Power-law relaxation and the loss tangent of a critical gel

Lecturer: Take a balanced vinyl silicone encapsulant, meaning that the mixture holds equal numbers of vinyl and silicon-hydride groups. We treat it as a model system whose cure has been halted at the gel point. After a small step in shear strain γ₀, its stress is γ₀G(t), with

G(t) = S t^(−n), 0 < n < 1, for all t > 0.

S is the gel strength, in Pa·s^n, and n is the relaxation exponent. The model has n = 0.5. The claim is that under oscillation at angular frequency ω

G′(ω) = S Γ(1−n) cos(nπ/2) ω^n
G″(ω) = S Γ(1−n) sin(nπ/2) ω^n
tan δ = G″/G′ = tan(nπ/2) at every ω > 0.

Student: Before I accept any of that, what do the symbols mean? And does the balance of the mixture give you the value of n?

Lecturer: The exponent is assigned to the model; nothing we do today derives it from the balance. As for the symbols, apply the strain γ(t) = γ₀ sin ωt and write the steady stress as

σ(t) = γ₀ [G′ sin ωt + G″ cos ωt].

The storage modulus G′ multiplies the part in phase with strain, and the loss modulus G″ multiplies the part in phase with strain rate. The stress leads the strain by δ, between 0 and π/2. In complex form, with time factor e^(iωt), the ratio of stress to strain is G* = G′ + iG″. The gamma function is Γ(a) = ∫₀^∞ u^(a−1) e^(−u) du for a > 0.

FIRST DERIVATION: SUPERPOSITION OF PAST STRAINS

Student: You have a step response, and you want an oscillation. How do you get from one to the other?

Lecturer: By Boltzmann superposition. Cut the strain history into small steps. The step made at time t′ has height γ̇(t′) dt′, and at the later time t it contributes G(t−t′) γ̇(t′) dt′. For a linear material whose properties do not change with time, the contributions add:

σ(t) = ∫ G(t−t′) γ̇(t′) dt′, with t′ running from −∞ to t.

Insert γ̇(t′) = γ₀ω cos ωt′ and use the age of each step, s = t−t′, as the variable:

σ(t) = γ₀ω ∫₀^∞ G(s) cos(ωt−ωs) ds.

Now expand cos(ωt−ωs) = cos ωt cos ωs + sin ωt sin ωs. Comparison with the definition of the moduli gives

G′ = ω ∫₀^∞ G(s) sin ωs ds
G″ = ω ∫₀^∞ G(s) cos ωs ds.

Student: Your G(s) is infinite at s = 0, and the integral of s^(−n) out to infinity diverges. Why should either of these integrals exist?

Lecturer: Look at the two ends separately. Near s = 0 the function s^(−n) is integrable because n < 1. At large s the factor s^(−n) falls steadily to zero because n > 0, while the integral of the sine or cosine over any interval stays bounded. Dirichlet's test then gives convergence. The oscillation does the work that the slow decay of s^(−n) cannot do alone.

Student: Fine, they exist. Can I see that tan δ is constant before you evaluate anything?

Lecturer: Yes. Put u = ωs. Then

G′ = S ω^n ∫₀^∞ u^(−n) sin u du
G″ = S ω^n ∫₀^∞ u^(−n) cos u du.

Both moduli carry the same factor S ω^n, and the remaining integrals contain n but not ω. Their ratio therefore cannot depend on frequency. What remains is to find its value.

Student: Those integrals converge without converging absolutely. I don't want you rotating contours and hoping.

Lecturer: Then we add a damping factor and remove it at the end. For a positive real number z, the substitution u = zs gives

∫₀^∞ s^(−n) e^(−zs) ds = Γ(1−n) z^(n−1).

Both sides are analytic functions of z wherever Re z > 0, with the principal branch of the power on the right. They agree on the positive real axis, so by the identity theorem they agree throughout that half-plane. Choose z = ε + iω with ε > 0:

∫₀^∞ s^(−n) e^(−εs) e^(−iωs) ds = Γ(1−n) (ε+iω)^(n−1).

Student: And now you set ε to zero. What lets you do that on the left?

Lecturer: Abel's theorem for integrals: if ∫₀^∞ f(s) ds converges, then ∫₀^∞ f(s) e^(−εs) ds tends to it as ε → 0 from above. We have just established that convergence. On the right, iω = ω e^(iπ/2), so

∫₀^∞ s^(−n) e^(−iωs) ds = Γ(1−n) ω^(n−1) e^(i(n−1)π/2).

The two real formulas for the moduli combine into G* = iω ∫₀^∞ G(s) e^(−iωs) ds, since i e^(−iωs) = sin ωs + i cos ωs. Multiplying by iωS, and using i = e^(iπ/2), we get

G* = S Γ(1−n) ω^n e^(inπ/2).

The real part is G′ = S Γ(1−n) cos(nπ/2) ω^n. The imaginary part is G″ = S Γ(1−n) sin(nπ/2) ω^n. Dividing them gives tan δ = tan(nπ/2). Both δ and nπ/2 lie between 0 and π/2, so δ = nπ/2.

SECOND DERIVATION: A SPECTRUM OF MAXWELL ELEMENTS

Student: One derivation can hide one mistake. Can you reach the same place without the superposition integral and without complex powers?

Lecturer: We can build the material from springs and dashpots. A Maxwell element is a spring of modulus g in series with a dashpot of viscosity g/k, where k is its relaxation rate. The spring strain rate σ̇/g and the dashpot strain rate kσ/g add up to the total, hence

σ̇ + kσ = g γ̇.

After a strain step γ₀ its stress is gγ₀ e^(−kt).

Student: That is an exponential. Your gel has a power law.

Lecturer: So we place many elements in parallel. They share the strain, and their stresses add. The definition of the gamma function, with u = kt, gives

t^(−n) = [1/Γ(n)] ∫₀^∞ k^(n−1) e^(−kt) dk.

Give the elements with rates between k and k+dk the total modulus

dg = [S/Γ(n)] k^(n−1) dk.

This weight is positive, and the summed response to a strain step is γ₀ S t^(−n). The assembly reproduces the assumed relaxation at every t > 0.

Student: What does one element do when the strain oscillates?

Lecturer: With γ = γ₀ sin ωt, its equation reads σ̇ + kσ = gγ₀ω cos ωt. The steady solution is

σ = gγ₀ (ω² sin ωt + ωk cos ωt)/(ω²+k²).

To verify it, differentiate and add kσ. The sine terms −ω²k and +ω²k cancel. The cosine terms give ω³ + ωk² = ω(ω²+k²), which leaves gγ₀ω cos ωt. One element thus contributes gω²/(ω²+k²) to G′ and gωk/(ω²+k²) to G″.

Now sum over the elements and put x = k/ω:

G′ = [S ω^n/Γ(n)] ∫₀^∞ x^(n−1)/(1+x²) dx
G″ = [S ω^n/Γ(n)] ∫₀^∞ x^n/(1+x²) dx.

The first integral converges at x = 0 because n > 0. The second converges at infinity because n < 1. Their other ends converge for every n in the stated interval.

Student: You still owe me their values.

Lecturer: Put v = x². The two integrals become

½ ∫₀^∞ v^(n/2−1)/(1+v) dv and ½ ∫₀^∞ v^((1+n)/2−1)/(1+v) dv.

Both have the form of Euler's beta integral, which for 0 < a < 1 reads

∫₀^∞ v^(a−1)/(1+v) dv = Γ(a)Γ(1−a) = π/sin(πa).

The last equality is Euler's reflection formula. With a = n/2 the first integral is π/[2 sin(nπ/2)]. With a = (1+n)/2 the second is π/[2 cos(nπ/2)], because sin(π/2+nπ/2) = cos(nπ/2).

Student: So the sine is now under G′ and the cosine under G″. That looks upside down compared with the first derivation.

Lecturer: The prefactor 1/Γ(n) settles it. Reflection with a = n gives 1/Γ(n) = Γ(1−n) sin(nπ)/π, and sin(nπ) = 2 sin(nπ/2) cos(nπ/2). Substitute:

G′ = S ω^n · Γ(1−n) · 2 sin(nπ/2) cos(nπ/2)/π · π/[2 sin(nπ/2)]
   = S Γ(1−n) cos(nπ/2) ω^n

G″ = S ω^n · Γ(1−n) · 2 sin(nπ/2) cos(nπ/2)/π · π/[2 cos(nπ/2)]
   = S Γ(1−n) sin(nπ/2) ω^n.

In G′ the sine cancels, and in G″ the cosine cancels. The ratio is again tan(nπ/2).

Student: I have an objection to the word steady. Your spectrum runs down to k = 0, so some elements take arbitrarily long to settle. How can the sum settle?

Lecturer: Start the assembly from rest at t = 0 with γ = γ₀ sin ωt. An element with zero initial stress carries, besides its steady part, the transient

−gγ₀ ωk e^(−kt)/(ω²+k²).

The factor k makes the slow elements contribute little. Sum the magnitudes and use ω/(ω²+k²) ≤ 1/ω:

|transient| ≤ [Sγ₀/(Γ(n)ω)] ∫₀^∞ k^n e^(−kt) dk = nSγ₀/(ω t^(n+1)),

because the integral is Γ(n+1)/t^(n+1) and Γ(n+1) = nΓ(n). The steady stress amplitude is γ₀|G*| = γ₀ S Γ(1−n) ω^n. The ratio of transient to amplitude is therefore at most

n/[Γ(1−n) (ωt)^(n+1)].

For n = 0.5, after one full cycle, where ωt = 2π, this bound is 0.0179. It tends to zero as t grows, so the sum settles even though there is no slowest element.

NUMBERS FOR THE MODEL ENCAPSULANT

Student: Put numbers in. I want to see moduli that change while tan δ stays put.

Lecturer: Assume that the relaxation modulus is G₁ = 1000 Pa at the reference time t₁ = 1 s. Then S = G₁t₁^n, and the storage modulus can be written

G′ = G₁ Γ(1−n) cos(nπ/2) (ωt₁)^n,

with the sine in place of the cosine for G″. At 10 rad/s this gives G′ = 3960 Pa and G″ = 3960 Pa. At 1000 rad/s it gives G′ = 3.96 × 10⁴ Pa and G″ = 3.96 × 10⁴ Pa. Both moduli have grown by the factor 10, and tan δ is 1 at the first frequency and 1 at the second. The phase angle is 45°.

Student: With this exponent the sine and the cosine are equal. If you had swapped G′ and G″, these numbers would not show it.

Lecturer: Correct, so test another exponent. For a second model gel with n = 0.3, numerical integration over the Maxwell spectrum gives G′/(Sω^n) = 1.1566 and G″/(Sω^n) = 0.58930. The closed forms give Γ(1−n) cos(nπ/2) = 1.1566 and Γ(1−n) sin(nπ/2) = 0.58930. The loss tangent is 0.510, below 1, so a swap would be visible here.

Student: Then can I find the gel point of the encapsulant by looking for G′ = G″ at one frequency?

Lecturer: That equality does not prove a power law. A single Maxwell element has tan δ = k/ω, which equals 1 at ω = k, yet its stress relaxes exponentially. Conversely, the second model gel is critical and has G′ > G″ at every frequency. What the two derivations establish is that power-law relaxation makes tan δ the same at all frequencies. The common value then yields the exponent, n = 2δ/π with δ in radians. For n = 1/2 that common value is 1, and the curves of G′ and G″ coincide.

Student: Why can the moduli depend on frequency while their ratio does not? Give me a reason without gamma functions.

Lecturer: Stretch time by a factor λ. The power law gives G(λt) = λ^(−n) G(t), which is the old curve multiplied by a constant. A change of frequency is a change of the time unit, so it multiplies the whole complex modulus by a real positive number. Such a factor alters the magnitude of G* and leaves its phase alone.

WHAT EACH ROUTE ASSUMES

Student: Now the fine print. What did the first derivation need?

Lecturer: Five premises.

1. The response is linear: stresses caused by separate strain steps add.
2. The material does not change during the test, so G depends on the age t−t′ alone. In the encapsulant this means that the cure is halted, with S and n constant.
3. The stress depends on past strain and not on future strain.
4. The oscillation has run for all past time, which is why the integral over age extends to infinity.
5. G(t) = S t^(−n) holds for all t > 0, with 0 < n < 1.

It needs no picture of the material as springs and dashpots. Its mathematical tools are Dirichlet's test, the identity theorem and Abel's theorem.

Student: And the second?

Lecturer: It replaces the superposition integral by a mechanical model.

1. The material responds as Maxwell elements in parallel, all under the same strain.
2. Each element is linear, with constant g and k. This is where the halted cure enters.
3. The moduli are distributed continuously, with density Sk^(n−1)/Γ(n) over all rates k > 0, and 0 < n < 1.
4. The elements start from rest, and the result refers to times after the summed transient has faded.

Its mathematical tools are the beta integral and the reflection formula. The power law for G(t) is a consequence of the third premise here, whereas the first route takes it as its starting point.

Student: Both routes use the power law over an infinite range. What if the spectrum stops somewhere?

Lecturer: Then the integrals over x stop too, and the second route tells you the result. Let the spectrum keep its density between assumed rates k₀ = 0.0001 s⁻¹ and k₁ = 1000000 s⁻¹ and vanish outside. The loss tangent becomes

tan δ = ∫ x^n/(1+x²) dx / ∫ x^(n−1)/(1+x²) dx,

with both integrals running from k₀/ω to k₁/ω. For n = 0.5, this gives tan δ = 1.008 at 1 rad/s and 1.384 at 0.001 rad/s. The second frequency lies closer to the lower cut-off. The missing slow elements take more from G′ than from G″ there, because the weight x^(n−1) exceeds x^n for x < 1. The loss tangent therefore rises.

The loss tangent stays close to the power-law value in the middle of the frequency range, rises above it towards the lower cut-off and falls below it towards the upper one. The curve is tan δ of the truncated spectrum against ω, with n = 0.5, k₀ = 0.0001 s⁻¹ and k₁ = 1000000 s⁻¹ held fixed, and the horizontal line is tan(nπ/2) for the same n.

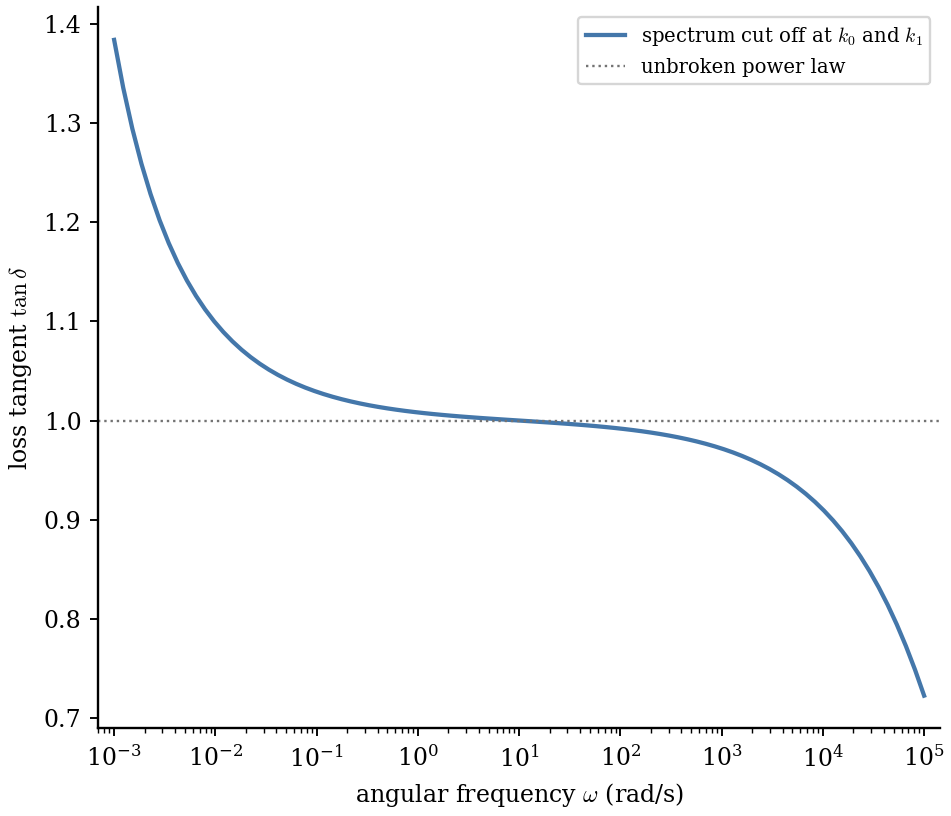

Student: So the frequency-independent value belongs to the unbroken power law, and the cut-offs bring frequency back in.

Lecturer: Yes. The limits k₀/ω and k₁/ω contain ω. When k₀ → 0 and k₁ → ∞ at fixed ω, they become 0 and ∞, the frequency drops out of the ratio, and tan δ returns to tan(nπ/2).